# Unitary bound on polarisation transfer: how an SiH₂ group responds

## The question

Refocused INEPT is a sequence of pulses and delays that moves polarisation from protons to a nucleus coupled to them. In an SiH₂ group it transfers as much of the proton polarisation as any unitary operation can, as we show below. From this baseline we change one thing at a time and ask for the sign and size of the effect, both on the best possible transfer and on INEPT:

1. The coupling constant changes while the delays stay fixed.
2. The number of protons changes.
3. The silicon keeps its own thermal polarisation.
4. The protons are replaced by spin-1 nuclei.
5. The protons are strongly polarised.
6. The transfer runs from silicon to the protons.

## Model and conventions

The system is a model of the ²⁹SiH₂ group in the process gas dichlorosilane, SiH₂Cl₂. It has $n$ equivalent spin-1/2 nuclei $I$, the protons, with $n=2$ at the baseline, and one spin-1/2 nucleus $S$, the silicon. The chlorine nuclei are left out and there is no relaxation. Pulses are instantaneous and act on one species each. Every sequence is then a unitary operator $U$, acting as $\rho\to U\rho U^\dagger$.

Two parameters are assumed: the ratio of gyromagnetic ratios, $r=\gamma_I/\gamma_S$ = −5, and the scalar coupling, $J$ = 300 Hz. All numbers on this page belong to this model.

Spin operators are dimensionless. The total spin of the $I$ nuclei is $\mathbf F=\sum_k\mathbf I_k$, the eigenvalues of $F_z$ are called $M$, and the state space has dimension $D=2^{n+1}$. Angle brackets denote an average over all $D$ states with equal weights. A pulse of angle $\varphi$ about $x$ on silicon is $\exp(-i\varphi S_x)$, and likewise for other axes and for the protons. Both species are on resonance in their rotating frames, and we keep the secular coupling:

$$H/\hbar=2\pi J\,F_zS_z .$$

The thermal state is set by the Zeeman energy $-\hbar B_0(\gamma_IF_z+\gamma_SS_z)$ in a field $B_0$. To first order in the ratio of this energy to $k_BT$,

$$\rho=\frac1D\left[1+\epsilon\,(rF_z+S_z)\right],\qquad \epsilon=\frac{\hbar\gamma_SB_0}{k_BT}. \tag{1}$$

The identity is unchanged by any unitary, so we follow the operator that multiplies $\epsilon$. At the baseline the silicon is saturated beforehand, which removes the term $S_z$. If a sequence turns $F_z$ into $bS_z$ plus other operators, the silicon polarisation is $\eta=rb$ times its thermal value. A 180° pulse on silicon reverses the sign of $\eta$, so we quote the enhancement as $|\eta|$.

## The bound

Let $B$ be a Hermitian starting operator and $A$ a nonzero Hermitian target. Split the transformed operator into a multiple of the target and a residue $R$ orthogonal to it:

$$UBU^\dagger=bA+R,\qquad \mathrm{Tr}(AR)=0,\qquad b=\frac{\mathrm{Tr}(AUBU^\dagger)}{\mathrm{Tr}(A^2)} .$$

Order the eigenvalues as $a_1\ge\dots\ge a_D$ for $A$ and $\beta_1\ge\dots\ge\beta_D$ for $B$. In the two eigenbases,

$$\mathrm{Tr}(AUBU^\dagger)=\sum_i a_id_i,\qquad d_i=\sum_jW_{ij}\beta_j,\qquad W_{ij}=|\langle a_i|U|\beta_j\rangle|^2 .$$

Because $U$ is unitary, each row and each column of $W$ sums to 1. The partial sum $d_1+\dots+d_k$ is therefore a combination of the $\beta_j$ with weights that lie between 0 and 1 and add up to $k$. Such a combination cannot exceed $\beta_1+\dots+\beta_k$, and for $k=D$ the two are equal. Summation by parts gives

$$\sum_ia_id_i=\sum_{k=1}^{D-1}(a_k-a_{k+1})\sum_{i\le k}d_i+a_D\sum_{i\le D}d_i .$$

No difference $a_k-a_{k+1}$ is negative, so replacing each $d_i$ by $\beta_i$ cannot lower this expression. The result is the unitary, or Sørensen, bound:

$$b\le b_{\max}=\frac{\sum_ia_i\beta_i}{\mathrm{Tr}(A^2)} . \tag{2}$$

The numerator is the scalar product of the two ordered eigenvalue lists. A unitary that maps the $i$-th eigenvector of $B$ onto the $i$-th eigenvector of $A$, for every $i$, attains the bound.

For the target $A=S_z$, the upper half of the list is $+1/2$, the lower half is $-1/2$, and $\mathrm{Tr}(A^2)=D/4$. If the spectrum of $B$ is symmetric about zero, its positive values meet $+1/2$ and its negative values meet $-1/2$. The numerator is then $\tfrac12\sum_j|\beta_j|$, and

$$b_{\max}=2\langle|\beta|\rangle . \tag{3}$$

Conservation of the norm gives a second limit. From $\mathrm{Tr}(B^2)=b^2\,\mathrm{Tr}(A^2)+\mathrm{Tr}(R^2)$ it follows, for the same target, that

$$b\le 2\sqrt{\langle\beta^2\rangle}. \tag{4}$$

A mean magnitude lies below the root mean square unless all magnitudes are equal, so (3) is at least as tight as (4). For $B=F_z$ and $n$ protons, $\langle M^2\rangle=n/4$ and the norm bound is $\sqrt n$.

## Baseline: INEPT reaches the bound

The sequence has two delays, $\tau_1$ and $\tau_2$, with coupling angles $\theta_1=\pi J\tau_1$ and $\theta_2=\pi J\tau_2$. It acts in five steps:

1. A 90° proton pulse about $y$ turns $F_z$ into $F_x$.
2. The first delay gives $F_x\cos\theta_1+2F_yS_z\sin\theta_1$.
3. Two 90° pulses, about $x$ on the protons and about $y$ on silicon, turn $2F_yS_z$ into $2F_zS_x$.
4. The second delay turns $S_x$ into $S_x\cos(2\theta_2F_z)+S_y\sin(2\theta_2F_z)$.
5. A 90° silicon pulse about $x$ turns $S_y$ into $S_z$.

The term in $\cos\theta_1$ stays transverse in the proton operators and has zero trace with $S_z$. The other term contributes

$$b_{\rm INEPT}=\sin\theta_1\,\langle 2M\sin(2\theta_2M)\rangle . \tag{5}$$

Equation (3) reads $b_{\max}=\langle2|M|\rangle$ for $B=F_z$. With $\theta_1=\pi/2$, INEPT therefore reaches the bound if and only if **one delay makes $\sin(2\theta_2M)$ equal to the sign of $M$ for every nonzero $M$**.

For protons, $M$ is a sum of $n$ independent values $\pm1/2$, so $\langle\cos(2\theta_2M)\rangle=\cos^n\theta_2$. Differentiating with respect to $\theta_2$ gives the average in (5):

$$b_{\rm INEPT}=n\sin\theta_1\,\sin\theta_2\,\cos^{n-1}\theta_2 . \tag{6}$$

For SiH₂ the values of $M$ are $1,0,0,-1$, each occurring once for each silicon state. Hence $b_{\max}=1$, below the norm bound $\sqrt2$. Equation (6) becomes $\sin\theta_1\sin2\theta_2$, which equals 1 at

- $\tau_1=1/(2J)$ = 1.67 ms,
- $\tau_2=1/(4J)$ = 0.833 ms.

The baseline enhancement is $|\eta|=|r|$ = 5. Since $\mathrm{Tr}(F_z^2)=4$ and $\mathrm{Tr}(S_z^2)=2$, half of the squared norm remains in the residue, and by (2) no unitary sequence can reduce that share.

## Change 1: a different coupling

*The coupling becomes $J(1+x)$ with $x$ = 0.1, and the delays stay as they were.*

**Reasoning.** The coupling appears in neither eigenvalue list, so the bound does not move. INEPT already sits on the bound and cannot rise, whichever sign $x$ has. At a smooth maximum the linear response vanishes, so we expect a loss of second order. Each of the two sine factors misses its best argument by $\pi x/2$ and loses $\tfrac12(\pi x/2)^2$ to that order. The predicted loss is $\pi^2x^2/4$, or 2.47 %.

**Calculation.** Putting $\theta_1=2\theta_2=(1+x)\pi/2$ into (6) gives

$$b_{\rm INEPT}=\cos^2\frac{\pi x}{2}.$$

This is 0.9755, a loss of 2.45 %, and it is the same for $-x$. Dividing both delays by $1+x$ restores $b=1$.

## Change 2: a different number of protons

*The group becomes SiH, SiH₃ or SiH₄, with the same assumed $r$ and $J$ and with $\tau_2$ optimised again.*

**Reasoning.** An added proton replaces each value $M$ by the pair $M\pm\tfrac12$. If $|M|\ge\tfrac12$, the two magnitudes average to $|M|$ and nothing is gained. If $M=0$, the magnitude rises from 0 to $\tfrac12$. Write $b_n$ for the bound with $n$ protons and $w_n$ for the fraction of states with $M=0$. Equation (3) then gives

$$b_{n+1}=b_n+w_n . \tag{7}$$

For odd $n$ no state has $M=0$, while $w_2=1/2$. We predict that removing a proton from SiH₂ costs nothing, that a third proton raises the bound by one half, and that a fourth adds nothing further.

INEPT should gain less than the bound does. For $n=3$ the magnitudes of $M$ are $1/2$ and $3/2$, so reaching the bound would need $\sin\theta_2=\sin3\theta_2=1$. This is impossible, because $\sin\theta_2=1$ implies $\sin3\theta_2=-1$. Some gain is still available, since at the old angle $\theta_2=\pi/4$ equation (6) already gives $3/2^{3/2}>1$.

**Calculation.** With $k$ protons up, $M=k-n/2$, and this value occurs in a fraction $\binom nk/2^n$ of the states. The identity

$$\left(k-\frac n2\right)\binom nk=\frac n2\left[\binom{n-1}{k-1}-\binom{n-1}{k}\right]$$

makes the sum over $k>n/2$ telescope to $\tfrac n2\binom{n-1}{\lfloor n/2\rfloor}$. The terms with $k<n/2$ contribute the same magnitude. Using the symmetry of the binomial coefficient, (3) becomes

$$b_n=\frac{n}{2^{n-1}}\binom{n-1}{\lfloor (n-1)/2\rfloor}. \tag{8}$$

For $n=1$ to 4 this is $1,\ 1,\ 3/2,\ 3/2$, in agreement with (7). It equals the norm bound $\sqrt n$ for $n=1$. For $n\ge2$ it lies below $\sqrt n$, because $|M|$ then takes more than one value.

The derivative of (6) with respect to $\theta_2$ vanishes at the maximum $\sin^2\theta_2=1/n$. The best INEPT transfer is 1 for $n=1$, and for $n\ge2$ it is

$$b_{\rm INEPT}=\sqrt n\left(1-\frac1n\right)^{(n-1)/2}.$$

| $n$ | Molecule modelled | Norm bound | Unitary bound | Best INEPT | Best $\tau_2$ (ms) |
|---|---|---|---|---|---|
| 1 | SiHCl₃ | 1 | 1 | 1 | 1.67 |
| 2 | SiH₂Cl₂ | 1.41 | 1 | 1 | 0.833 |
| 3 | SiH₃Cl | 1.73 | 1.50 | 1.15 | 0.653 |
| 4 | SiH₄ | 2 | 1.50 | 1.30 | 0.556 |

The third proton raises the bound by 50 % and INEPT by 15.5 %. The fourth leaves the bound unchanged but moves INEPT from 77.0 % to 86.6 % of it.

The second delay $\tau_2$ is varied in the figure, which shows the INEPT transfer (6) for one to four protons at $\theta_1=\pi/2$ and $J$ = 300 Hz, with the unitary bounds (8) as horizontal lines. The curves for SiH and SiH₂ touch their bound of 1, while those for SiH₃ and SiH₄ peak at 1.15 and 1.30, below their common bound of $3/2$. Each added proton moves the maximum to a shorter delay.

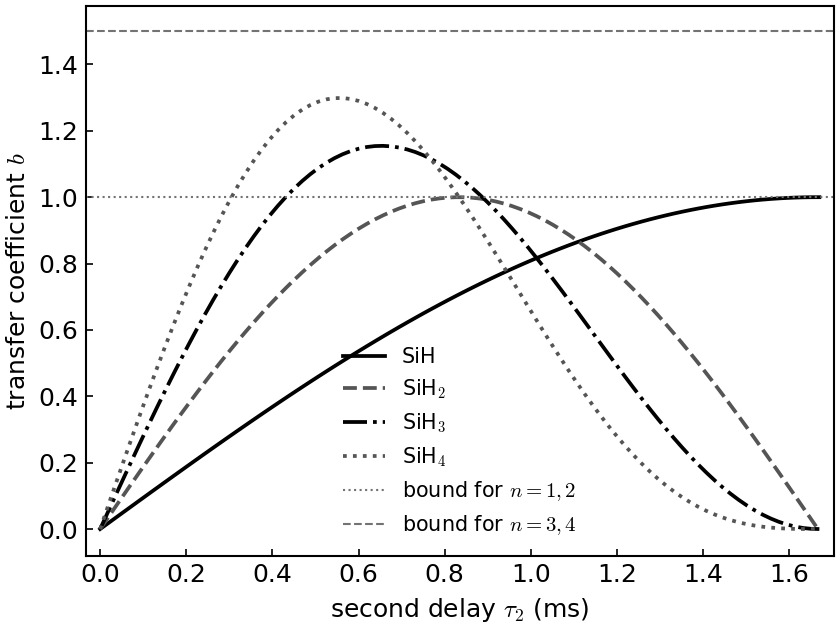

## Change 3: the silicon keeps its polarisation

*The saturation is omitted, so the starting operator is $B=rF_z+S_z$ and the coefficient of $S_z$ after the transfer is $\eta$ itself.*

**Reasoning.** The silicon term splits each eigenvalue $rM$ into $rM\pm\tfrac12$, and the spectrum stays symmetric about zero. Take $|r|\ge1$, so that no pair with $M\ne0$ straddles zero. The mean magnitude of such a pair is unchanged, and the gain comes from the states with $M=0$, as in Change 2. By (3),

$$|\eta|_{\max}=|r|\,b_n+w_n . \tag{9}$$

For SiH₂ we predict a gain of one half of the thermal silicon polarisation, for either sign of $r$. For SiH and SiH₃ we predict no gain.

**Calculation.** For $n=2$ the upper half of the ordered list is

$$|r|+\tfrac12,\quad |r|-\tfrac12,\quad \tfrac12,\quad \tfrac12 ,$$

and the lower half holds the negatives of these. The scalar product with the list of $S_z$ is $2|r|+1$, and $\mathrm{Tr}(S_z^2)=2$. Thus $|\eta|_{\max}=|r|+\tfrac12$ = 5.50, a rise of 10 %.

A unitary that attains this value can be read off the list. First invert the protons if $r$ is negative. Then exchange the state with both protons up and silicon down with the state with both protons down and silicon up. The four largest eigenvalues now belong to the four states with silicon up.

INEPT does not collect this gain. Step 3 turns the silicon's own $S_z$ into $S_x$. Step 4 leaves a net $S_x$ coefficient $\cos^2\theta_2=1/2$ and a net $S_y$ coefficient $\langle\sin(2\theta_2M)\rangle=0$ from this term. The transferred part, $rS_y$, is at right angles to it, so step 5 still gives $|\eta|=|r|$. Choosing the phase of the last pulse to turn the whole transverse vector onto $z$ gives $\sqrt{r^2+1/4}$ = 5.025, a rise of 0.50 %.

## Change 4: spin-1 nuclei in place of protons

*Both protons are replaced by spin-1 nuclei, as a model of SiD₂Cl₂. Their gyromagnetic ratio is assumed to be $g$ = 0.15 times that of the protons. The Hamiltonian keeps its form, and the delays are optimised again.*

**Reasoning.** Two effects compete. Equation (1) holds with $D=18$ and $gr$ in place of $r$, so the starting operator shrinks by the factor $g$. The range of $M$ widens, however, and that raises $b_{\max}$. For two nuclei of spin $I$, $\langle M^2\rangle=2I(I+1)/3$, which grows from $1/2$ to $4/3$. If the mean magnitude scaled like the root mean square, the enhancement would be multiplied by $g\sqrt{8/3}$ = 0.245. We predict a fall to about a quarter.

**Calculation.** The values $M=2,1,0,-1,-2$ occur in the proportions $1:2:3:2:1$. Equation (3) gives

$$b_{\max}=2\cdot\frac{2\,(2\cdot1+1\cdot2)}{9}=\frac{16}{9}.$$

The largest enhancement is $16g|r|/9$ = 1.33, which is 0.267 times the baseline. The wider spectrum would make up for the smaller gyromagnetic ratio at $g=9/16$.

The five steps leading to (5) used the spin 1/2 of $S$ but not the spin of $I$, so (5) still applies. With $\theta_1=\pi/2$,

$$b_{\rm INEPT}=\tfrac89\left(\sin2\theta_2+\sin4\theta_2\right).$$

Setting the derivative to zero gives $4u^2+u-2=0$ for $u=\cos2\theta_2$, and the maximum lies at $u=(\sqrt{33}-1)/8$. There $b_{\rm INEPT}$ = 1.56, or 88.0 % of the bound. INEPT now falls short for the same reason as in SiH₃: one delay cannot serve both nonzero magnitudes of $M$.

## Change 5: strongly polarised protons

*Each proton independently has polarisation $P=2\,\mathrm{Tr}(\rho I_{kz})$ = 0.6, and the silicon is unpolarised. The first-order state (1) is replaced by*

$$\rho=\frac12\prod_{k=1}^n\left(\frac12+PI_{kz}\right).$$

**Reasoning.** Define the gain as $P_S/P$, where $P_S=2\,\mathrm{Tr}(S_zU\rho U^\dagger)$ is the final silicon polarisation and $0<P\le1$. For small $P$ the state is $(1+2PF_z)/D$, and the largest gain is $b_n$. At $P=1$ the state has two nonzero eigenvalues. Both can be placed on states with silicon up, so $P_S=1$ and the gain is 1.

For SiH₂ the two ends agree, and we predict no change in gain. For SiH₃ the gain has to go from $3/2$ to 1, so we predict a loss that grows to one third at full polarisation.

**Calculation.** The spectrum of $\rho$ is not symmetric about zero, so we use (2) with $B=\rho$. The largest $P_S$ is the sum of the upper half of the eigenvalues of $\rho$ minus the sum of the lower half.

Put $p=(1+P)/2$ and $q=(1-P)/2$. Each proton population is halved and occurs twice, once for each silicon state. For $n=2$ the ordered proton populations are $p^2,pq,pq,q^2$, so

$$P_S^{\max}=(p^2+pq)-(pq+q^2)=P .$$

The gain is 1 at every polarisation. INEPT still attains it, because the additional term $I_{1z}I_{2z}$ in $\rho$ returns to itself under the baseline sequence and contributes no $S_z$.

For $n=3$ the populations are $p^3$, $p^2q$ three times, $pq^2$ three times and $q^3$, so

$$P_S^{\max}=(p^3+3p^2q)-(3pq^2+q^3)=\frac{3P-P^3}{2}.$$

At the chosen $P$ this is 0.792, against 0.900 from the linear result $b_3P$. The relative loss is $P^2/3$, here 12 %, and it reaches one third at $P=1$ as predicted.

## Change 6: transfer from silicon to the protons

*Source and target are exchanged: the protons are saturated beforehand, $B=S_z$ and $A=F_z$.*

**Reasoning.** The numerator of (2) is symmetric in the two operators, but the denominator belongs to the target. The same scalar product now has to be shared among $n$ protons. For SiH₂ we predict that the coefficient halves.

**Calculation.** Since $\mathrm{Tr}(F_z^2)=n\,\mathrm{Tr}(S_z^2)$, the reverse bound is

$$b_{\max}^{S\to I}=\frac{b_n}{n},$$

which is $1/2$ for SiH₂. The inverse $U^\dagger$ of the baseline sequence attains it, because $\mathrm{Tr}(F_zU^\dagger S_zU)=\mathrm{Tr}(S_zUF_zU^\dagger)$. Starting from thermal silicon, the protons reach at most $1/(2|r|)$ = 0.100 of their own thermal polarisation in magnitude.

Now join the two directions into a round trip from the protons to silicon and back. If the residue is discarded halfway, which is a non-unitary step, the two coefficients multiply and at most $b_n^2/n$ of $F_z$ returns. This fraction is $1,\ 1/2,\ 3/4,\ 9/16$ for $n=1$ to 4, so SiH₂ has the lowest round-trip limit of the four groups. If the residue is kept, $U^\dagger$ undoes $U$ and all of $F_z$ returns.

## The responses side by side

Each entry is the relative change from the SiH₂ baseline, where the bound and INEPT coincide.

| Change | Quantity | Bound | INEPT |
|---|---|---|---|
| Coupling 10 % larger, delays fixed | enhancement | none | −2.45 % |
| One proton | enhancement | none | none |
| Three protons | enhancement | +50 % | +15.5 % |
| Four protons | enhancement | +50 % | +29.9 % |
| Silicon polarisation kept, sequence unchanged | enhancement | +10 % | none |
| Two spin-1 nuclei | enhancement | −73.3 % | −76.5 % |
| Two strongly polarised protons | gain $P_S/P$ | none | none |
| Direction and sequence reversed | coefficient $b$ | −50 % | −50 % |